\section*{Segregation and the $t^{-d/4}$ law of $A+B\to0$}

\subsection*{1. Model and result}

Adatoms $A$ and single-atom vacancies $B$ move on a terrace of a model semiconductor wafer. An adatom that fills a vacancy removes both. The terrace has $d=2$; the derivations keep $d=1,2,3$.

Premises shared by both routes:
\begin{itemize}
\item $A$ and $B$ have the same diffusion coefficient $D$.
\item At $t=0$ they are placed as two independent Poisson processes, each of mean density $n_0$, in unbounded space. There are no later sources.
\item Up to a time $t_0>0$ they spread without reacting. From $t_0$ on, the density fields $a,b\ge0$ obey deterministic equations.
\end{itemize}
Angle brackets average over the initial placements, and $n=\langle a\rangle=\langle b\rangle$. The result is
\begin{equation}
n(t)\simeq n_*(t)=\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4},\qquad d<4,
\end{equation}
where $\simeq$ means that the ratio tends to 1 as $t\to\infty$. The species occupy separate domains whose size grows as $\sqrt{Dt}$.

For comparison, a well-mixed system obeys $\dot n=-kn^2$ with $n(t_0)=n_0$, so
\begin{equation}
n_{\rm mix}(t)=\frac{n_0}{1+kn_0(t-t_0)}\simeq\frac1{kt}.
\end{equation}
Since $kt\,n_*\propto t^{1-d/4}$ grows without limit for $d<4$, the law (1) is the slower decay.

\subsection*{2. Route I: bounds at finite rate constant}

\textbf{Difference field.} For $t\ge t_0$,
\begin{equation}
\partial_t a=D\nabla^2a-kab,\qquad \partial_t b=D\nabla^2b-kab .
\end{equation}
The reaction terms cancel in $\gamma=a-b$:
\begin{equation}
\partial_t\gamma=D\nabla^2\gamma,\qquad
\gamma(\mathbf x,t)=\sum_i\epsilon_i\,G(\mathbf x-\mathbf x_i,t),
\end{equation}
with $\epsilon_i=+1$ for $A$, $-1$ for $B$, the sum running over all initial particles, and
\begin{equation}
G(\mathbf x,t)=(4\pi Dt)^{-d/2}e^{-x^2/4Dt}.
\end{equation}

\textbf{Variance and correlation.} Two heat kernels combine into one:
\begin{equation}
\int G(\mathbf x,t)\,G(\mathbf x+\mathbf r,t')\,d^dx=G(\mathbf r,t+t').
\end{equation}
For Poisson placements the covariance is $2n_0$ times this integral. At equal times
\begin{equation}
\langle\gamma(\mathbf x)\gamma(\mathbf x+\mathbf r)\rangle=\sigma^2e^{-r^2/8Dt},\qquad
\sigma^2=2n_0(8\pi Dt)^{-d/2}.
\end{equation}
The correlation length is proportional to $\sqrt{Dt}$.

\textbf{One-point law.} Campbell's theorem for Poisson processes gives
\begin{equation}
\ln\langle e^{iq\gamma}\rangle=2n_0\int[\cos(qG)-1]\,d^dx .
\end{equation}
Set $q=\theta/\sigma$ and use $0\le\cos y-1+y^2/2\le y^4/24$:
\begin{equation}
0\le\ln\langle e^{i\theta\gamma/\sigma}\rangle+\frac{\theta^2}{2}\le\frac{\lambda\theta^4}{24},
\qquad
\lambda=\frac{2n_0\int G^4d^dx}{\sigma^4}=\frac{1}{2n_0(4\pi Dt)^{d/2}} .
\end{equation}
As $\lambda\to0$, $\gamma/\sigma$ tends in law to a standard Gaussian. Its variance is 1 at every $t$, so its mean modulus converges too:
\begin{equation}
f(t)\equiv\tfrac12\langle|\gamma|\rangle\simeq
\frac12\sqrt{\frac2\pi}\,\sigma=\frac{\sigma}{\sqrt{2\pi}}=n_* .
\end{equation}

\textbf{Mixed part.} Let $m=\langle\min(a,b)\rangle$. From $a+b=|\gamma|+2\min(a,b)$,
\begin{equation}
n=f+m,\qquad m\ge0 .
\end{equation}
It remains to show $m/f\to0$. The statistics are translation invariant, so $\langle\nabla^2a\rangle=0$. With $ab\ge\min(a,b)^2$ and the Cauchy--Schwarz inequality,
\begin{equation}
\dot n=-k\langle ab\rangle\le-km^2 .
\end{equation}

\textbf{Rate of change of $f$.} Differentiate (6) at $\mathbf r=0$ once in $t$ and once in $t'$, then set $t'=t$:
\begin{equation}
\langle(\partial_t\gamma)^2\rangle=\frac{d(d+2)}{16\,t^2}\,\sigma^2 .
\end{equation}
Since $|\dot f|\le\frac12\langle|\partial_t\gamma|\rangle\le\frac12\langle(\partial_t\gamma)^2\rangle^{1/2}$,
\begin{equation}
|\dot f|\le\frac{\kappa\sigma}{t},\qquad \kappa=\frac{\sqrt{d(d+2)}}{8}.
\end{equation}
Equations (11), (12) and (14) give
\begin{equation}
\dot m\le-km^2+\frac{\kappa\sigma}{t}.
\end{equation}

\textbf{Comparison function.} Take
\begin{equation}
U(t)=\frac1{k(t-t_0)}+w(t),\qquad w=\sqrt{\frac{\kappa\sigma}{kt}}\propto t^{-p},\quad p=\frac12+\frac d8 .
\end{equation}
Here $kw^2=\kappa\sigma/t$, and direct differentiation gives
\begin{equation}
\dot U+kU^2-\frac{\kappa\sigma}{t}=w\left(\frac{2}{t-t_0}-\frac pt\right)>0,
\end{equation}
because $p<1$ for $d<4$. As $t\to t_0$, $U$ diverges while $m$ stays finite, so $m<U$ at first. At a first contact $m=U$ one would need $\dot m\ge\dot U$. Equations (15) and (17) give $\dot m<\dot U$ there. Hence no contact occurs, and
\begin{equation}
0\le n-f\le\frac1{k(t-t_0)}+\sqrt{\frac{\kappa\sigma}{kt}},\qquad t>t_0 .
\end{equation}
Divided by $\sigma$, the two terms on the right scale as $t^{-(1-d/4)}$ and $t^{-(1-d/4)/2}$. Both vanish for $d<4$. Therefore $m/n\to0$, which is segregation, and $n\simeq f\simeq n_*$, which is (1).

\subsection*{3. Route II: annihilation at the fronts}

This route takes the reaction as instantaneous, so $ab=0$ everywhere. It counts the pairs lost per unit time at the domain fronts and sums the losses still to come.

\textbf{Spectrum.} In a periodic box of volume $V$ define
\begin{equation}
\gamma_{\mathbf q}=V^{-1/2}\int\gamma\,e^{-i\mathbf q\cdot\mathbf x}\,d^dx .
\end{equation}
Independent placements give $\langle|\gamma_{\mathbf q}|^2\rangle=2n_0$ at $t=0$ for every $\mathbf q$. Equal diffusion coefficients and pairwise loss leave $\gamma$ with free diffusion, so each amplitude decays as $e^{-Dq^2t}$. For $V\to\infty$,
\begin{equation}
\langle\gamma^2\rangle=2n_0\int\frac{d^dq}{(2\pi)^d}\,e^{-2Dq^2t}=2n_0(8\pi Dt)^{-d/2}=\sigma^2,
\end{equation}
\begin{equation}
\langle|\nabla\gamma|^2\rangle=2n_0\int\frac{d^dq}{(2\pi)^d}\,q^2e^{-2Dq^2t}=\frac{d\,\sigma^2}{4Dt}.
\end{equation}
The second integral follows because each component of $\mathbf q$ has variance $1/(4Dt)$ under the Gaussian weight.

Take $\gamma$ as a Gaussian field with this spectrum. The correlation of $\gamma$ with $\nabla\gamma$ at one point is an integral odd in $\mathbf q$ and vanishes. For a Gaussian field the two are then independent.

\textbf{Loss per unit time.} $A$ fills the regions $\gamma>0$ with $a=\gamma$, and $B$ fills the regions $\gamma<0$ with $b=-\gamma$. Both densities vanish on the fronts $\gamma=0$, taken as smooth with nonzero gradient. The flux of $A$ into a front is $D|\nabla\gamma|$ per unit front area, and an equal flux of $B$ arrives from the other side. The front area in a volume element is $\delta(\gamma)|\nabla\gamma|\,d^dx$. The loss per unit volume and time is therefore
\begin{equation}
-\dot n=D\,\langle\delta(\gamma)\,|\nabla\gamma|^2\rangle
=D\,\frac{1}{\sqrt{2\pi}\,\sigma}\,\frac{d\,\sigma^2}{4Dt}
=\frac{d\,\sigma(t)}{4\sqrt{2\pi}\,t}.
\end{equation}

\textbf{Sum of later losses.} No particles survive at infinite time: $ab=0$ gives $\langle a^2\rangle\le\langle\gamma^2\rangle$, so $n\le\sigma\to0$. With $\sigma\propto t^{-d/4}$,
\begin{equation}
n(t)=\int_t^\infty\frac{d\,\sigma(t')}{4\sqrt{2\pi}\,t'}\,dt'
=\frac{\sigma(t)}{\sqrt{2\pi}}
=\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}.
\end{equation}
This is (1), obtained without the mean of $|\gamma|$.

\textbf{Domain size on the terrace.} For $d=2$ each gradient component has standard deviation $\sigma/(2\sqrt{Dt})$, so $\langle|\nabla\gamma|\rangle=\sqrt{\pi/2}\;\sigma/(2\sqrt{Dt})$. The front length per unit area is
\begin{equation}
\langle\delta(\gamma)|\nabla\gamma|\rangle=\frac{1}{4\sqrt{Dt}} .
\end{equation}
Its inverse, $\ell=4\sqrt{Dt}$, measures the domain size.

\subsection*{4. Numbers for the model terrace}

Assumed parameters: $n_0=$ 0.1 nm$^{-2}$, $D=$ 1 nm$^2$/s, $k=$ 10 nm$^2$/s and $t_0=$ 10 s. Densities are numbers per square of side 100 nm. The column $U$ is the bound (18) on $n-f$, and $n_*$ is the limiting form of $f$.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $\ell$ (nm) & $n_*$ & $U$ & $n_{\rm mix}$\\ \hline
1000 & 126 & 11.3 & 4.17 & 1.01\\
4000 & 253 & 5.63 & 1.37 & 0.251\\
16000 & 506 & 2.81 & 0.457 & 0.0625
\end{tabular}
\end{center}

Each fourfold increase of $t$ doubles $\ell$ and halves $n_*$. The ratio $U/n_*$ falls from 0.37 in the first row to 0.16 in the last. In every row $n_*$ exceeds the well-mixed density.

The segregation law $n_*$ decays more slowly than both the bound $U$ on the mixed part and the well-mixed density $n_{\rm mix}$. All three are plotted against $t$ on logarithmic axes for $d=2$, with $n_0=$ 0.1 nm$^{-2}$, $D=$ 1 nm$^2$/s, $k=$ 10 nm$^2$/s and $t_0=$ 10 s held fixed. The curve of $U$ stays between the other two, and its distance below the straight line of $n_*$ widens with time.

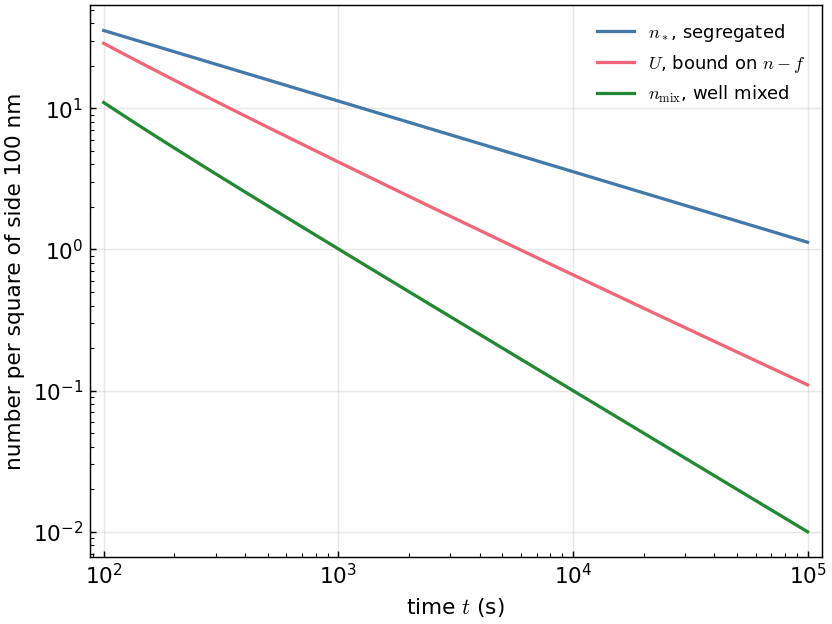

\subsection*{5. What each route assumes}

\begin{itemize}
\item \textbf{Both routes} use the premises of Section 1. Equal $D$ makes the equation for $\gamma$ closed. Equal mean densities make $\langle\gamma\rangle=0$. Independent placement sets the factor $2n_0$ in the variance.
\item \textbf{Route I} assumes the local rate law $kab$ with a constant, finite $k$. It does not assume segregation or a Gaussian field: segregation follows from (18), and the Gaussian limit law of $\gamma/\sigma$ at one point, which (10) uses, follows from (9). The condition $d<4$ enters when the bound is compared with $\sigma$.
\item \textbf{Route II} assumes instantaneous reaction, smooth fronts and a Gaussian field. Segregation is thus a premise. The integral (23) converges for every $d>0$, so this route does not yield the condition $d<4$; at finite $k$ that condition comes from Route I. In return, Route II locates the reaction at the fronts and gives their density.
\end{itemize}